A model polarizability with two lines, at 0.5 and 1.0 Ha, is reproduced exactly by the $[1/2]$ Padé approximant when its Taylor coefficients are exact. The $[2/3]$ approximant has one pole to spare, and errors in the coefficients decide where it goes. We look for it at imaginary frequency, $z<0$, where the true polarizability is smooth.

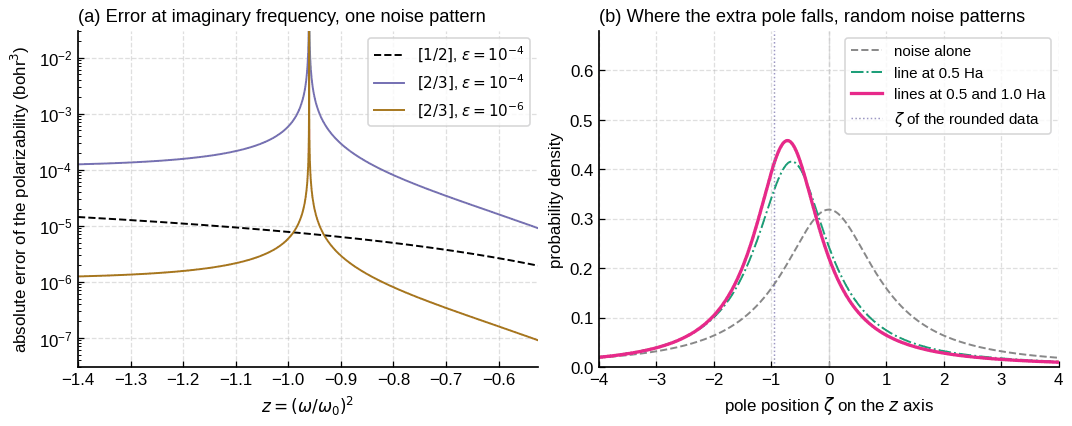

**Figure 1.** Extra Padé pole caused by coefficient noise; $z=(\omega/\omega_0)^2$, $\omega_0=0.4$ Ha. (a) Error for the two-line model (both oscillator strengths 1). The noise pattern comes from rounding the coefficients to four decimals; $\varepsilon$ scales its amplitude. (b) Leading-order probability density of the pole position $\zeta$ for independent Gaussian errors of equal variance in the coefficients of the $z$ series, with one pole more than there are lines. Dotted: $\zeta$ for the pattern in (a).

Reducing $\varepsilon$ a hundredfold lowers the solid curve in Fig. 1a by two decades but leaves its divergence in place. The noise pattern sets the pole's position, the amplitude its strength. Cleaner data therefore narrow the damage without removing it: between the two crossings of the lower solid curve with the dashed one, $[2/3]$ is less accurate than a $[1/2]$ built from data a hundred times noisier.

Other patterns move the pole (Fig. 1b). To leading order, $\zeta$ is the ratio of two neighbouring coefficients of the noise series multiplied by the squared denominator of the exact polarizability. Without lines these coefficients are independent, and the density is symmetric about zero. The 0.5 Ha line makes them anticorrelated and shifts the density to negative $\zeta$; the second line adds little. Each curve is a Lorentzian, with a quarter of its area beyond either half-maximum point. Comparing the magenta curve's height at $\zeta=0$ with its peak thus shows that about three quarters of noise patterns place the pole at imaginary frequency.